**Question.** I am modelling a lithium niobate microwave-to-optical transducer with a mechanical mode as the intermediary. The optical pump is partly absorbed and heats the mechanical bath. I have seen the added noise, referred to the microwave input, written as $N=n_{\rm th}/(\eta_e C_e)$, with neither the optical cooperativity nor the optical extraction efficiency in it. But the optical pump also sideband-cools the mechanical mode. Why doesn't that cooling reduce $N$, and where does the heating enter?

---

**Answer.** Optical cooling reduces the mechanical response to thermal noise and to the microwave signal by the same factor, so it cancels when the noise is referred to the input. Heating enters through the bath occupation $n_{\rm th}$. At fixed $n_{\rm th}$ the optical parameters drop out; if the pump raises $n_{\rm th}$, then $N$ rises with the pump.

## Premises and conventions

Let $a_e$, $b$ and $a_o$ annihilate quanta of the microwave resonator, the mechanical mode and the optical cavity.

1. The microwave resonator is tuned to the mechanical angular frequency $\Omega$ and couples to the mode piezoelectrically at rate $g_e$.
2. The optical pump has angular frequency $\omega_L=\omega_o-\Omega$, where $\omega_o$ is the cavity frequency including its static shift.
3. The sidebands are resolved: I take the limit in which all linewidths and coupling rates are small compared with $\Omega$, at fixed cooperativities.
4. $\kappa_e$, $\kappa_o$ and $\gamma$ are energy decay rates. A fraction $\eta_j$ of $\kappa_j$ leads to the useful port of cavity $j=e,o$, and the rest is internal loss. The rate $\gamma$ is the mechanical damping without the electrical and optical contributions.
5. The baths are Markovian and mutually uncorrelated. The mechanical bath has occupation $n_{\rm th}$ across the conversion band. The cavities are cold: apart from the signal, every microwave and optical input is in vacuum.
6. Noise is counted as photons, that is, in normal order. One quantum means one photon per second per hertz of bandwidth.

The cooperativities are

$$C_e=\frac{4g_e^2}{\kappa_e\gamma},\qquad C_o=\frac{4g_o^2}{\kappa_o\gamma}.$$

## Step 1: the linear Hamiltonian

The optomechanical interaction is $\hbar g_0a^\dagger a(b+b^\dagger)$, where $a$ is the full optical field. Write $a=(\alpha+\delta a)e^{-i\omega_Lt}$ and choose the pump phase so that $\alpha=\sqrt{n_o}>0$, with $n_o$ the intracavity photon number. The term in $\alpha^2$ gives the static shift already included in $\omega_o$. Linearisation drops the term quadratic in $\delta a$ and leaves

$$\hbar g_o(\delta a+\delta a^\dagger)(b+b^\dagger),\qquad g_o=g_0\sqrt{n_o}.$$

In the pump frame both $\delta a$ and $b$ oscillate as $e^{-i\Omega t}$. The products $\delta a^\dagger b$ and $\delta a\,b^\dagger$ are therefore stationary, while $\delta a\,b$ and its conjugate oscillate at $2\Omega$ and average out under premise 3. The same selection applies to the piezoelectric coupling. In the frame where all three modes are stationary, and with $a_o$ now denoting the optical fluctuation,

$$\frac{H}{\hbar}=g_e(a_e^\dagger b+a_eb^\dagger)+g_o(a_o^\dagger b+a_ob^\dagger).$$

This Hamiltonian exchanges quanta and creates no pairs, so annihilation operators couple to annihilation operators alone.

## Step 2: equations of motion

Let $a_{j,\rm in}$ be the input at the useful port and $f_j$ the internal-loss input. The Heisenberg–Langevin equations are

$$\dot a_j=-\frac{\kappa_j}{2}a_j-ig_jb+\sqrt{\eta_j\kappa_j}\,a_{j,\rm in}+\sqrt{(1-\eta_j)\kappa_j}\,f_j,$$

$$\dot b=-\frac{\gamma}{2}b-ig_ea_e-ig_oa_o+\sqrt{\gamma}\,b_{\rm in}.$$

The optical output is

$$a_{o,\rm out}=\sqrt{\eta_o\kappa_o}\,a_o-a_{o,\rm in}.$$

Use the transform $x(\omega)=\int x(t)e^{i\omega t}dt$, so that $d/dt\to-i\omega$. Here $\omega$ is the offset from the centre of the conversion band. With $\chi_j(\omega)=(\kappa_j/2-i\omega)^{-1}$, the cavity equations give

$$a_j=\chi_j\left[-ig_jb+\sqrt{\eta_j\kappa_j}\,a_{j,\rm in}+\sqrt{(1-\eta_j)\kappa_j}\,f_j\right].$$

Insert both cavity fields into the mechanical equation and collect the terms in $b$:

$$D(\omega)\,b=\sqrt\gamma\,b_{\rm in}-i\sum_{j=e,o}g_j\chi_j\left[\sqrt{\eta_j\kappa_j}\,a_{j,\rm in}+\sqrt{(1-\eta_j)\kappa_j}\,f_j\right],$$

$$D(\omega)=\frac\gamma2-i\omega+g_e^2\chi_e+g_o^2\chi_o.$$

Optical damping of the mechanical mode is contained in the last term of $D$.

## Step 3: signal and noise share one exit path

Mechanical motion reaches the optical output with the factor

$$L(\omega)=-ig_o\chi_o\sqrt{\eta_o\kappa_o}.$$

The amplitude from the microwave input to the optical output is therefore

$$t(\omega)=\frac{L}{D}\left(-ig_e\chi_e\sqrt{\eta_e\kappa_e}\right),$$

and the amplitude from the mechanical bath to the same output is

$$u(\omega)=\frac{L}{D}\sqrt\gamma.$$

Both contain the complete factor $L/D$. Optical extraction, optical filtering and optical damping all sit in that factor.

At the band centre, $\chi_j=2/\kappa_j$ and $g_j^2\chi_j=\gamma C_j/2$, so $D(0)=\gamma(1+C_e+C_o)/2$. Furthermore,

$$|L(0)|^2=\gamma\eta_oC_o,\qquad |g_e\chi_e(0)|^2\eta_e\kappa_e=\gamma\eta_eC_e.$$

The photon conversion efficiency and the bath-to-output transmission are then

$$|t(0)|^2=\frac{4\eta_e\eta_oC_eC_o}{(1+C_e+C_o)^2},\qquad |u(0)|^2=\frac{4\eta_oC_o}{(1+C_e+C_o)^2}.$$

## Step 4: refer the noise to the input

For a stationary input $x$ of occupation $n_x$,

$$\langle x^\dagger(\omega)x(\omega')\rangle=2\pi n_x\,\delta(\omega-\omega'),$$

where $x^\dagger(\omega)$ means $[x(\omega)]^\dagger$. Vacuum inputs have $n_x=0$, and uncorrelated inputs have no cross terms. The thermal noise at the optical output is therefore $|u|^2n_{\rm th}$ quanta.

A microwave input of $N$ quanta would produce $|t|^2N$ quanta at that output. Equating the two gives

$$N(\omega)=n_{\rm th}\frac{|u|^2}{|t|^2}=\frac{\gamma n_{\rm th}}{g_e^2|\chi_e|^2\eta_e\kappa_e}.$$

Since $|\chi_e|^{-2}=\kappa_e^2/4+\omega^2$,

$$N(\omega)=\frac{n_{\rm th}}{\eta_eC_e}\left(1+\frac{4\omega^2}{\kappa_e^2}\right),$$

and at the band centre

$$\boxed{N=\frac{n_{\rm th}}{\eta_eC_e}}$$

At fixed $n_{\rm th}$, neither $C_o$ nor $\eta_o$ appears, at the centre or away from it. The division requires a nonzero signal path, hence $\eta_e,\eta_o,C_e,C_o>0$.

## What optical cooling does

Consider the mode occupation when both cavities are much broader than the damped mechanical line. Then $\chi_j$ can be replaced by $2/\kappa_j$ across that line. With $S=1+C_e+C_o$, the bath produces

$$\langle b^\dagger b\rangle=n_{\rm th}\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{\gamma}{(\gamma S/2)^2+\omega^2}=\frac{n_{\rm th}}{S}.$$

Increasing $C_o$ at fixed $n_{\rm th}$ does cool the mode. It also reduces the mechanical response to the microwave signal through the same $D$. The quantity in $N$ is thus the **bath** occupation, not the occupation of the cooled mode.

An equivalent form makes the competition explicit:

$$N=\frac{\kappa_e}{4\eta_eg_e^2}\,\gamma n_{\rm th}.$$

Here $\gamma n_{\rm th}$ is the rate at which the bath feeds in thermal quanta. If a cold bath and an absorption-heated bath act together, with rates $\gamma_k$ and occupations $n_k$, their uncorrelated noises add to $\gamma n_{\rm th}=\sum_k\gamma_kn_k$, with $\gamma=\sum_k\gamma_k$.

## Why the counting convention matters

Symmetrised noise assigns $n_x+\tfrac12$ to each input. The optical output obeys the bosonic commutator, so the squared moduli of all its input coefficients sum to one. Its symmetrised noise without a signal is therefore $|u|^2n_{\rm th}+\tfrac12$. Subtract the half quantum belonging to the signal input, $|t|^2/2$, and divide by $|t|^2$:

$$N_{\rm sym}=N+\frac{1-|t|^2}{2|t|^2}.$$

The second term is vacuum noise and depends on $C_o$ and $\eta_o$ through the efficiency. The optical independence thus belongs to the thermal contribution $N$, which is the whole added noise in photon counting under the premises above.

## How absorption brings the pump back

Let $\kappa_{\rm abs}$ be the part of the optical loss rate that turns into heat. The absorbed power is

$$P_{\rm abs}=\hbar\omega_L\kappa_{\rm abs}n_o.$$

Model the mechanical bath as a thermal reservoir at temperature $T$, connected to a base at $T_0$ through a constant thermal resistance $R_{\rm th}$. In steady state $T=T_0+R_{\rm th}P_{\rm abs}$. Using $n_o=\kappa_o\gamma C_o/(4g_0^2)$,

$$T=T_0+R_{\rm th}\hbar\omega_L\kappa_{\rm abs}\frac{\kappa_o\gamma}{4g_0^2}C_o,\qquad n_{\rm th}=\frac{1}{e^{\hbar\Omega/k_BT}-1}.$$

With the other parameters fixed, raising $C_o$ through the pump raises $T$, then $n_{\rm th}$, then $N$. The efficiency behaves differently:

$$\frac{\partial|t(0)|^2}{\partial C_o}=\frac{4\eta_e\eta_oC_e(1+C_e-C_o)}{(1+C_e+C_o)^3}.$$

Below $C_o=1+C_e$, more pump buys efficiency at the price of added noise. Above it, more pump worsens both.

## Numerical illustration: a heated transducer

Take a model transducer of the lithium niobate kind. The parameters in this table are assumed, and the results belong to the model.

| Assumed parameter | Value |
|---|---:|
| $\Omega/2\pi$ | 5 GHz |
| $g_e/2\pi$ | 1 MHz |
| $\kappa_e/2\pi$ | 10 MHz |
| $\gamma/2\pi$ | 20 kHz |
| $g_0/2\pi$ | 100 kHz |
| $\kappa_o/2\pi$ | 1 GHz |
| $\kappa_{\rm abs}/2\pi$ | 10 MHz |
| $\eta_e$ | 0.5 |
| $\eta_o$ | 0.5 |
| $R_{\rm th}$ | 0.1 K/nW |

The base temperature is 20 mK and the vacuum wavelength of the pump is 1550 nm. The damping and coupling parameters are held constant as the bath warms, and the cavity inputs remain in vacuum. The resolved-sideband formulas then give $C_e=$ 20 and the following values at the band centre:

| Quantity | Lower pump | Higher pump |
|---|---:|---:|
| $n_o$ | 1000 | 4000 |
| $C_o$ | 2 | 8 |
| $P_{\rm abs}$ (nW) | 8.05 | 32.2 |
| $T$ (K) | 0.825 | 3.24 |
| $n_{\rm th}$ | 2.96 | 13.0 |
| Efficiency $\lvert t(0)\rvert^2$ | 0.0756 | 0.190 |
| Added noise $N$ (quanta) | 0.296 | 1.30 |

For the lower pump, the final step reads

$$N=\frac{n_{\rm th}}{\eta_eC_e}=\frac{2.96}{0.5\times 20}=0.296.$$

The higher pump raises the efficiency, but it also carries the added noise from below one quantum to above one. Had the bath stayed at 0.825 K, the higher pump would have left $N$ at 0.296 quanta. The increase comes entirely from the heated bath.

How far does a stronger pump pay off once its absorbed power heats the mechanical bath? The plot shows $N$ and $|t(0)|^2$ at the band centre against $n_o$, with the base temperature, the pump wavelength and the parameters in the first table held fixed, and for comparison $N$ with the bath held at 0.825 K. The efficiency peaks at $C_o=1+C_e$, here at $n_o=$ 10500, whereas $N$ keeps rising with the heated bath and stays level when the bath temperature is fixed.

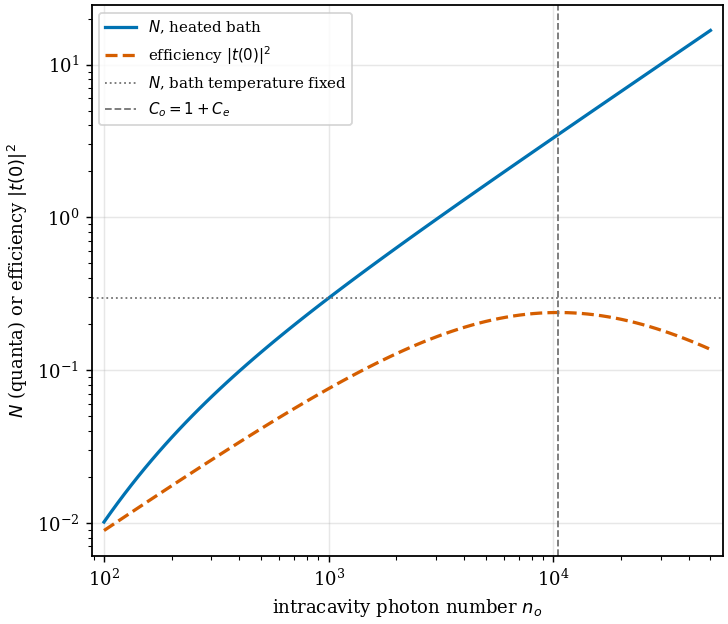

